\section*{Streaming around a pulsating bubble on a wafer: predicting the response to a change}

A gas bubble of radius $R_0=$ 3 $\mu$m sits as a hemisphere on a silicon wafer in water and pulsates at 1 MHz. Its oscillation drives a steady flow along the wafer. This tutorial derives that flow and then uses it to answer a practical question: if one condition of the cleaning step is changed, does the steady flow grow, shrink or reverse, and by what factor?

\subsection*{Model and conventions}

The wafer is a plane, rigid, no-slip wall at $z=0$, and $r$ is the distance along it from the bubble centre. Velocities along the wall are positive when they point away from the bubble. The bubble stays hemispherical, its contact line moves freely, and its radius is
\begin{equation}
R(t)=R_0+\xi\sin\omega t ,\qquad \xi\ll R_0 ,
\end{equation}
so $\xi$ is a peak amplitude, not an rms value. The liquid is incompressible, with density $\rho$ and kinematic viscosity $\nu$. The oscillating viscous layer at the wall has the thickness scale
\begin{equation}
\delta=\sqrt{2\nu/\omega},
\end{equation}
which is taken as small compared with $R_0$ and with the distance $r-R_0$ to the bubble edge. Results are leading order in $\delta/R_0$, $\delta/(r-R_0)$ and $\xi/R_0$.

The numerical example uses an assumed amplitude $\xi=$ 0.3 $\mu$m. The water is represented by a model liquid with assumed kinematic viscosity 1 mm$^2$/s and assumed density 1000 kg/m$^3$. The flow is evaluated at $r=$ 9 $\mu$m. These inputs give $\delta=$ 0.564 $\mu$m, $\delta/R_0=$ 0.188 and $\delta/(r-R_0)=$ 0.0940.

\subsection*{Step 1: the oscillating flow}

Outside the viscous layer, volume conservation through hemispheres gives the radial velocity $R^2\dot R/r^2$. Since $R^2\dot R$ is the time derivative of $R^3/3$, its average over a period is zero: the bubble is not a steady source. To first order in $\xi$, the velocity along the wafer is
\begin{equation}
U(r,t)=U_0(r)\cos\omega t,\qquad U_0=\frac{\omega\xi R_0^2}{r^2}.
\end{equation}

Inside the layer, let $\eta=z/\delta$. The linear boundary-layer equation, with no slip at the wall and $u_1\to U$ far from it, has the solution
\begin{equation}
u_1=U_0\,\mathrm{Re}\!\left[f(\eta)e^{i\omega t}\right],\qquad f=1-e^{-(1+i)\eta}.
\end{equation}
Continuity then fixes the velocity normal to the wall:
\begin{equation}
w_1=-\delta D\,\mathrm{Re}\!\left[g(\eta)e^{i\omega t}\right],\quad g=\eta-\frac{f}{1+i},\quad D=\frac{dU_0}{dr}+\frac{U_0}{r}.
\end{equation}
The second term of $D$ comes from the spreading of the flow over growing circles.

\subsection*{Step 2: the steady flow}

Convection of momentum is quadratic in the velocity, so it can have a nonzero time average. Let $\bar u$ be the mean velocity at a fixed point. Averaging the boundary-layer equation to second order in $\xi$ gives
\begin{equation}
\nu\frac{\partial^2\bar u}{\partial z^2}
=\left\langle u_1\frac{\partial u_1}{\partial r}+w_1\frac{\partial u_1}{\partial z}-U\frac{\partial U}{\partial r}\right\rangle .
\end{equation}
The last term is the mean pressure gradient set by the outer flow. With $\nu/\delta^2=\omega/2$ and the averages carried out,
\begin{equation}
\frac{\partial^2\bar u}{\partial\eta^2}
=-\frac{U_0}{\omega}\left[\frac{dU_0}{dr}\,P(\eta)+D\,Q(\eta)\right],
\end{equation}
where
\begin{align}
P&=1-|f|^2=2e^{-\eta}\cos\eta-e^{-2\eta},\\
Q&=\mathrm{Re}(g^*f')=\eta e^{-\eta}(\cos\eta+\sin\eta)-e^{-\eta}\sin\eta .
\end{align}

The boundary conditions are $\bar u=0$ at the wall and $\partial\bar u/\partial\eta\to0$ at the outer side of the layer. The second holds at leading order because the steady flow outside varies over a length of order $r$, which makes its change over one $\delta$ smaller by $\delta/r$. Two integrations give the limiting velocity
\begin{equation}
u_L=-\int_0^\infty \eta\,\frac{\partial^2\bar u}{\partial\eta^2}\,d\eta .
\end{equation}
The required integrals are $\int_0^\infty\eta P\,d\eta=-1/4$ and $\int_0^\infty\eta Q\,d\eta=-1/2$. Hence
\begin{equation}
u_L=-\frac{U_0}{4\omega}\left(\frac{dU_0}{dr}+2D\right)
=-\frac{U_0}{4\omega}\left(3\frac{dU_0}{dr}+2\frac{U_0}{r}\right).
\end{equation}
For the bubble, $dU_0/dr=-2U_0/r$. The bracket in the last form equals $-4U_0/r$, and therefore
\begin{equation}
\boxed{\,u_L=\frac{U_0^2}{\omega r}=\frac{\omega\xi^2R_0^4}{r^5}\,}
\end{equation}
The velocity is positive: just outside the viscous layer, the steady flow runs away from the bubble. In the example it is 0.776 mm/s.

\subsection*{Step 3: the flow inside the layer}

A reading taken very close to the wafer needs the whole profile. Inserting $dU_0/dr=-2U_0/r$ and $D=-U_0/r$ gives $\bar u=u_LF(\eta)$ with $F''=2P+Q$. The solution that satisfies both boundary conditions is
\begin{equation}
F=1-\frac{e^{-2\eta}}{2}+e^{-\eta}\left[\frac{\eta-1}{2}\cos\eta-\left(3+\frac{\eta}{2}\right)\sin\eta\right].
\end{equation}
It tends to 1 far from the wall, but its slope at the wall is $F'(0)=-1$. The mean flow next to the wafer therefore runs toward the bubble, opposite to the flow outside the layer. The profile passes through zero at $\eta_0=$ 1.28. The mean shear stress that the liquid exerts on the wafer is
\begin{equation}
\bar\tau=\rho\nu\left.\frac{\partial\bar u}{\partial z}\right|_{0}
=-\frac{\rho\nu u_L}{\delta}
=-\rho u_L\sqrt{\frac{\nu\omega}{2}} ,
\end{equation}
and its minus sign means that it points inward.

\subsection*{The question}

Start from the example and make one of the following changes at a time. The position $r$ stays fixed throughout.

\begin{enumerate}
\item The pulsation amplitude is halved to 0.15 $\mu$m.
\item The frequency is raised to 2 MHz, (a) with the amplitude $\xi$ held, or (b) with the peak speed of the bubble surface, $\omega\xi$, held.
\item The bubble radius is raised to 4 $\mu$m, (a) with $\xi$ held, or (b) with the relative amplitude $\xi/R_0$ held.
\item The viscosity is lowered to an assumed 0.25 mm$^2$/s at the same density, with $\xi$ and $\omega$ held. Besides $u_L$, predict the mean velocity at a height $z=$ 0.5 $\mu$m and the mean wall stress.
\item The hemisphere is replaced by a long half-cylinder of gas lying on the wafer, with the same $R_0$, $\xi$ and $\omega$. Now $r$ is measured at right angles to its axis.
\end{enumerate}

For each change, does $u_L$ rise or fall, does it keep its direction, and how large is the effect?

\subsection*{Prediction by reasoning}

The steady flow is set by a balance. Convection supplies a mean force per unit mass of order $U_0^2/r$. Viscosity resists with a term of order $\nu u_L/\delta^2$, which equals $\omega u_L/2$. The balance gives
\begin{equation}
u_L\sim\frac{U_0^2}{\omega r}.
\end{equation}
The scaling of $u_L$ in each case follows from asking what the change does to $U_0$ and to $\omega$.

\textbf{Change 1.} The oscillating velocity is proportional to $\xi$, and the steady velocity to its square. Half the amplitude leaves one quarter of the streaming. The direction stays outward, because a square does not change sign.

\textbf{Change 2.} The answer depends on what is held. With $\xi$ held, a doubled frequency doubles $U_0$. The numerator of the balance grows fourfold and the denominator twofold, so the streaming doubles. With $\omega\xi$ held, $U_0$ does not change. The denominator alone grows, so the streaming halves. The same change of frequency thus gives opposite trends under the two conditions.

\textbf{Change 3.} A larger bubble displaces more liquid for the same surface displacement: the source strength is proportional to $R_0^2\xi$. With $\xi$ held, the streaming rises as $R_0^4$. With $\xi/R_0$ held, the amplitude grows too and adds two powers, so the streaming rises as $R_0^6$.

\textbf{Change 4.} A lower viscosity weakens the resistance, but it also thins the layer over which the velocity must change. In $\nu/\delta^2$ the two effects cancel, so $u_L$ does not change. The reading at fixed height behaves differently. Viscosity falls by a factor of four, $\delta$ halves, and $\eta=z/\delta$ doubles. The reading moves away from the inward flow at the wall and toward the outward flow beyond the layer. It reverses if $\eta$ passes $\eta_0$. The wall stress contains $\sqrt\nu$, so it keeps its inward direction and halves in magnitude.

\textbf{Change 5.} Flow from a half-cylinder spreads over half-circles whose length grows as $r$, whereas flow from a hemisphere spreads over areas that grow as $r^2$. The oscillating velocity therefore decays more slowly and is larger by $r/R_0$ at the same point. The balance predicts a rise of order $(r/R_0)^2$, which is 9 here. The numerical coefficient can differ between the two geometries, so this factor is an estimate. The direction also needs the full formula.

\subsection*{Prediction by calculation}

\textbf{Changes 1 to 3.} All three follow from the boxed result. If primes mark the changed values, then at fixed $r$
\begin{equation}
\frac{u_L'}{u_L}=\frac{\omega'}{\omega}\left(\frac{\xi'}{\xi}\right)^2\left(\frac{R_0'}{R_0}\right)^4 .
\end{equation}
In case 2(b), $\xi'=\xi\omega/\omega'$, and the surface speed stays at 1.88 m/s. In case 3(b), $\xi'=\xi R_0'/R_0=$ 0.400 $\mu$m.

\textbf{Change 4.} The boxed result contains no viscosity, so $u_L$ stays the same. The layer thins from 0.564 to 0.282 $\mu$m. At the reading height, $\eta$ rises from 0.886 to 1.77 and passes $\eta_0$. The profile factor $F$ goes from −0.199 to 0.325, and the mean velocity from −0.155 to 0.252 mm/s. The reading reverses from inward to outward although the limiting velocity has not moved. The mean wall stress goes from −1.37 to −0.687 Pa: still inward, at half the magnitude.

The inward flow next to the wafer occupies a thinner layer at the lower viscosity, so the reading height lies inside it before the change and above it afterwards. The curves give the mean velocity $\bar u$ against $z$ for $\nu=$ 1 and 0.25 mm$^2$/s, with $r=$ 9 $\mu$m, $R_0=$ 3 $\mu$m, $\xi=$ 0.3 $\mu$m and a frequency of 1 MHz held fixed. Farther from the wall, both approach the same limiting velocity $u_L$.

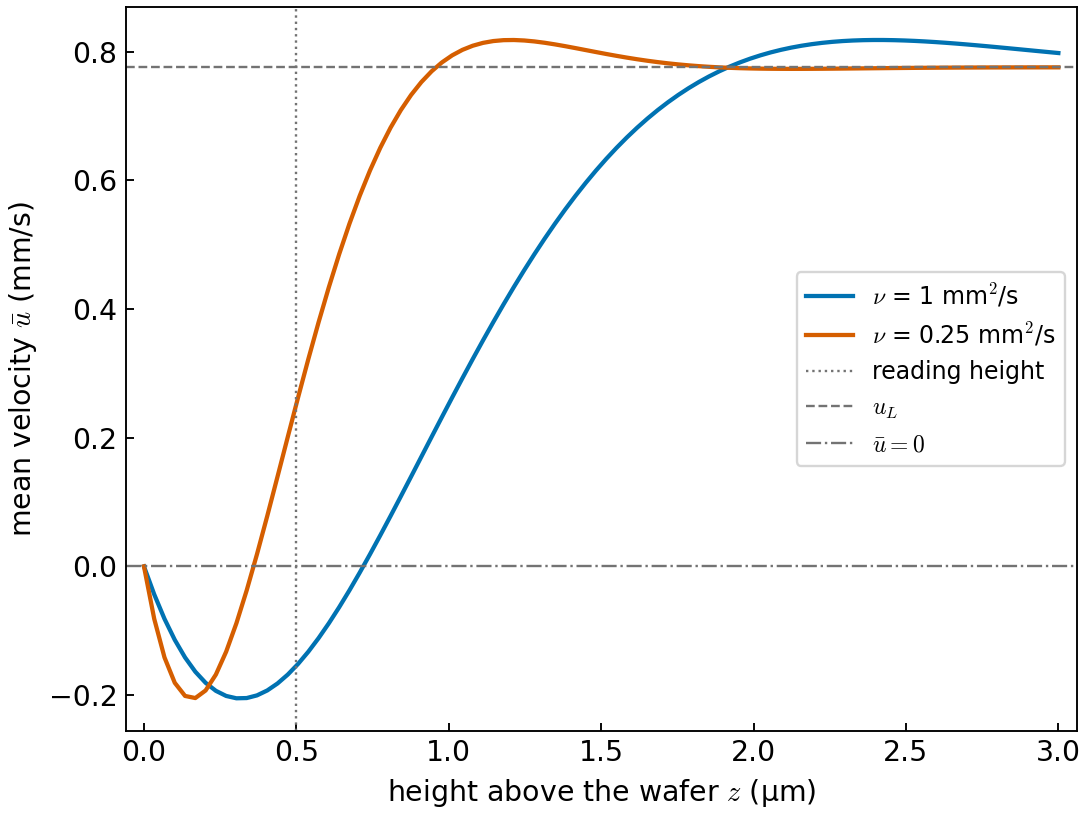

\textbf{Change 5.} For the half-cylinder, volume conservation gives $U_0=\omega\xi R_0/r$. The flow is plane, so there is no spreading along the wafer and $D=dU_0/dr$. The general form of $u_L$ in terms of $D$ becomes
\begin{equation}
u_L=-\frac{3U_0}{4\omega}\frac{dU_0}{dr}=\frac{3}{4}\,\frac{\omega\xi^2R_0^2}{r^3}.
\end{equation}
The direction is again outward. Relative to the hemisphere,
\begin{equation}
\frac{u_L^{\mathrm{cyl}}}{u_L^{\mathrm{hemi}}}=\frac34\left(\frac{r}{R_0}\right)^2 .
\end{equation}
The coefficient $3/4$ reduces the estimate of 9 to 6.75.

The results for the limiting velocity are:

\begin{center}
\begin{tabular}{llll}
\hline
Case & Factor in $u_L$ & $u_L$ (mm/s) & Direction\\
\hline
Starting point & 1 & 0.776 & outward\\
1: half amplitude & 0.250 & 0.194 & outward\\
2(a): higher frequency, $\xi$ held & 2 & 1.55 & outward\\
2(b): higher frequency, $\omega\xi$ held & 0.500 & 0.388 & outward\\
3(a): larger bubble, $\xi$ held & 3.16 & 2.45 & outward\\
3(b): larger bubble, $\xi/R_0$ held & 5.62 & 4.36 & outward\\
4: lower viscosity & 1 & 0.776 & outward\\
5: half-cylinder & 6.75 & 5.24 & outward\\
\hline
\end{tabular}
\end{center}

These velocities belong to the model with its assumed amplitude and liquid properties. The factors for changes 1 to 3 do not depend on the assumed starting amplitude or viscosity, provided the small-amplitude and thin-layer premises hold before and after the change.

\subsection*{Using the result for a small change}

For small simultaneous changes, the logarithm of the boxed result gives
\begin{equation}
\frac{du_L}{u_L}=\frac{d\omega}{\omega}+2\frac{d\xi}{\xi}+4\frac{dR_0}{R_0}-5\frac{dr}{r}.
\end{equation}
For equal small relative changes, position has the largest effect, followed by bubble radius, amplitude and frequency. Before using this relation, state which quantities are held. If the surface speed $\omega\xi$ is held, then $d\xi/\xi=-d\omega/\omega$, and the frequency coefficient changes from $+1$ to $-1$. This is the reversal of trend found between cases 2(a) and 2(b).